## What sets the size of an ionisation cross section

The ionisation cross section considered here is that for an incident electron to eject another electron from a gas molecule. The binary-encounter-Bethe (BEB) formula builds it orbital by orbital from these quantities:

- $T$: kinetic energy of the incident electron
- $B$: binding energy of the orbital
- $U$: mean kinetic energy of an electron in the orbital
- $N$: number of electrons in the orbital
- $W$: kinetic energy of the slower outgoing electron

With $a_0$ the Bohr radius and $R$ the Rydberg energy, define

$$t=\frac TB,\quad u=\frac UB,\quad w=\frac WB,\quad S=4\pi a_0^2N\left(\frac RB\right)^2 .$$

The treatment is nonrelativistic. An orbital contributes for $t>1$ and gives zero otherwise.

## From two collision pictures to one formula

The Mott cross section describes close collisions between two electrons, including exchange. The Bethe dipole term describes distant collisions. BEB joins them under three premises:

1. The flux factor $1/t$ of a stationary target becomes $1/(t+u+1)$.
2. The oscillator strength is $df/dw=N/(w+1)^2$, whose integral over $0<w<\infty$ is $N$.
3. The dipole term, with logarithm $\ln t$, is made symmetric under exchange, $w+1\leftrightarrow t-w$.

The result is

$$\frac{d\sigma}{dw}=\frac{S}{t+u+1}\left[\frac1{(w+1)^2}+\frac1{(t-w)^2}-\frac1{(w+1)(t-w)}+\ln t\left(\frac1{(w+1)^3}+\frac1{(t-w)^3}\right)\right].$$

The slower electron has $0\le w\le(t-1)/2$. Over this range the two squared terms integrate to $1-1/t$, the interference term to $-\ln t/(t+1)$, and the cubic pair to $(1-1/t^2)/2$. Hence $\sigma=S\,F(t,u)$ with

$$F=\frac{G(t)}{t+u+1},\qquad G=\underbrace{\frac{\ln t}{2}\left(1-\frac1{t^2}\right)}_{\text{dipole}}+\underbrace{1-\frac1t-\frac{\ln t}{t+1}}_{\text{Mott}} .$$

## Dimensional analysis

Since $a_0R=q_e^2/(8\pi\varepsilon_0)$, with $q_e$ the elementary charge and $\varepsilon_0$ the vacuum permittivity, the prefactor is

$$S=\pi N\left(\frac{q_e^2}{4\pi\varepsilon_0B}\right)^2 .$$

The length in brackets is the distance at which two electrons have Coulomb energy $B$. The rest of the formula depends on the energy ratios $t$ and $u$. Multiplying $T$, $B$ and $U$ by a common factor $\lambda$ therefore multiplies $\sigma$ by $\lambda^{-2}$. In differential form,

$$T\frac{\partial\sigma}{\partial T}+B\frac{\partial\sigma}{\partial B}+U\frac{\partial\sigma}{\partial U}=-2\sigma .$$

At fixed $T$, $B$ and $U$ the dependence on $N$ is linear.

## Incident energy: threshold and high-energy regimes

**Near threshold.** Put $t=1+\epsilon$. The dipole part starts at $\epsilon^2$, while the Mott part starts at $\epsilon/2$. Through second order $G=(\epsilon+\epsilon^2)/2$, and dividing by $2+u+\epsilon$ gives

$$F=\frac{\epsilon}{2(u+2)}\left[1+\frac{u+1}{u+2}\,\epsilon+O(\epsilon^2)\right].$$

The cross section rises linearly and then bends upward. The linear law requires $\epsilon\ll(u+2)/(u+1)$.

**High energy.** For $t\to\infty$ at fixed $u$,

$$G=\frac{\ln t}{2}+1-\frac{1+\ln t}{t}+O\!\left(\frac{\ln t}{t^2}\right).$$

Expanding the denominator as well gives

$$F=\frac{\tfrac12\ln t+1}{t}\left[1-\frac{c}{t}+O\!\left(\frac1{t^2}\right)\right],\qquad c=u+2+\frac{\ln t}{\ln t+2}.$$

Because $c$ lies between $u+2$ and $u+3$, the high-energy regime requires $T\gg U+3B$.

**Where the regimes meet.** Equating the two leading terms gives

$$t(t-1)=(u+2)(\ln t+2).$$

The left side minus the right side is negative at $t=1$, convex, and grows without bound. There is thus one crossover $t_\times>1$ for each $u$.

Equating the two leading terms gives the point where their curves cross, plotted here with the full $F$ against $t-1$ at fixed $u=3$, for which $t_\times=$ 4.75. The full $F$ follows the threshold term at small $t-1$ and approaches the high-energy term at large $t-1$. At the crossover it lies well below both, at 0.39 of their common value.

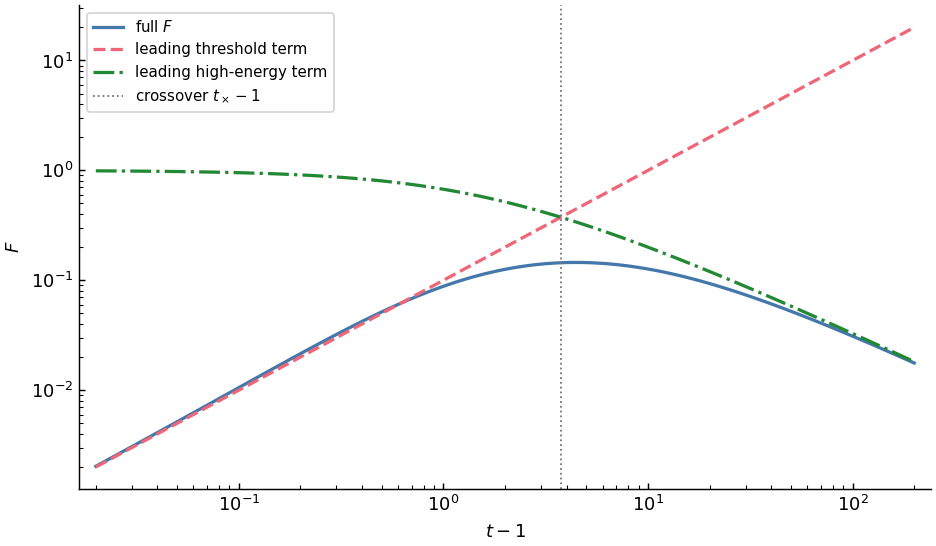

**Where dipole and Mott parts meet.** The two parts of $G$ are equal at $t=$ 2.08, whatever the value of $u$. Their leading high-energy forms, $\tfrac12\ln t$ and 1, would put the equality at $t=e^2=$ 7.39, with $e$ the base of natural logarithms. The terms beyond these leading forms move it down.

## Orbital kinetic energy and binding energy

**Varying $U$.** At fixed $T$ and $B$,

$$F=\frac{G}{t+1}\left(1-\frac{u}{t+1}+\dots\right)\quad(u\ll t+1),$$

$$F=\frac Gu\left(1-\frac{t+1}{u}+\dots\right)\quad(u\gg t+1).$$

The crossover is $U=T+B$, where $\sigma$ is half its value at $U=0$.

**Varying $B$.** At fixed $T$ and $U$, let $B\to0$ and write $L=\ln(T/B)$. Then

$$\sigma=\frac{4\pi a_0^2NR^2}{B(T+U)}\left[\frac L2+1-B\left(\frac{1+L}{T}+\frac{L/2+1}{T+U}\right)+\dots\right].$$

Weakly bound electrons thus contribute as $L/B$ to leading logarithmic order. At the other end, $B\to T$, the threshold law gives

$$\sigma\simeq 4\pi a_0^2NR^2\,\frac{T-B}{2B^2(U+2B)} .$$

## A model of N₂ at 100 eV

Take a model molecule with the ten valence electrons of N₂ in four levels. The level occupations and the values of $B$ and $U$ below are assumed, so the results belong to the model. The orbital cross sections are added.

| Level | $N$ | $B$ (eV) | $U$ (eV) | $t$ | $u$ | Crossover $Bt_\times$ (eV) | $\sigma$ (Å²) |
|---|---|---|---|---|---|---|---|
| a | 2 | 16 | 55 | 6.25 | 3.44 | 79.2 | 0.705 |
| b | 4 | 17 | 45 | 5.88 | 2.65 | 77.8 | 1.36 |
| c | 2 | 20 | 60 | 5 | 3 | 94.9 | 0.472 |
| d | 2 | 40 | 70 | 2.50 | 1.75 | 165 | 0.112 |

The sum is $\sigma=$ 2.64 Å². Levels a, b and c are above their crossovers, and level d is below its own.

**Can a limiting law replace the formula here?** Summing the leading threshold terms gives 8.66 Å², and summing the leading high-energy terms gives 6.10 Å². Both exceed the full result. For level a the first high-energy correction, $c/t$, is already 0.947, so the condition $c/t\ll1$ is not met.

**Which physics contributes?** The dipole part supplies a fraction 0.597 of the sum, more than half. Setting every $U$ to zero would raise the sum to 3.79 Å².

**How sensitive is the result?** Define the local exponent $p=d\ln\sigma/d\ln T$. Here $p=$ −0.012, and between $T/2$ and $3T$ the summed cross section peaks at 98.2 eV. A small relative change $\delta$ in beam energy changes $\sigma$ by less than $|\delta|/10$ in relative terms, to first order.

The scaling relation then fixes the response to the molecular inputs. If all $B$ and $U$ change by the same small fraction $\delta$, then to first order

$$\frac{\delta\sigma}{\sigma}=-(2+p)\,\delta ,$$

with coefficient −1.99. At this operating point, a common scale error in the orbital energies matters more than an equal relative error in the beam energy.

**What does it mean in a chamber?** For an ideal gas of these molecules at pressure $P=$ 1 Pa and temperature $T_g=$ 300 K, the number density is $n=P/(k_BT_g)$, with $k_B$ the Boltzmann constant. An electron held at 100 eV travels a mean distance $1/(n\sigma)=$ 15.7 cm between ionising collisions. At fixed gas temperature this distance scales as $1/(P\sigma)$.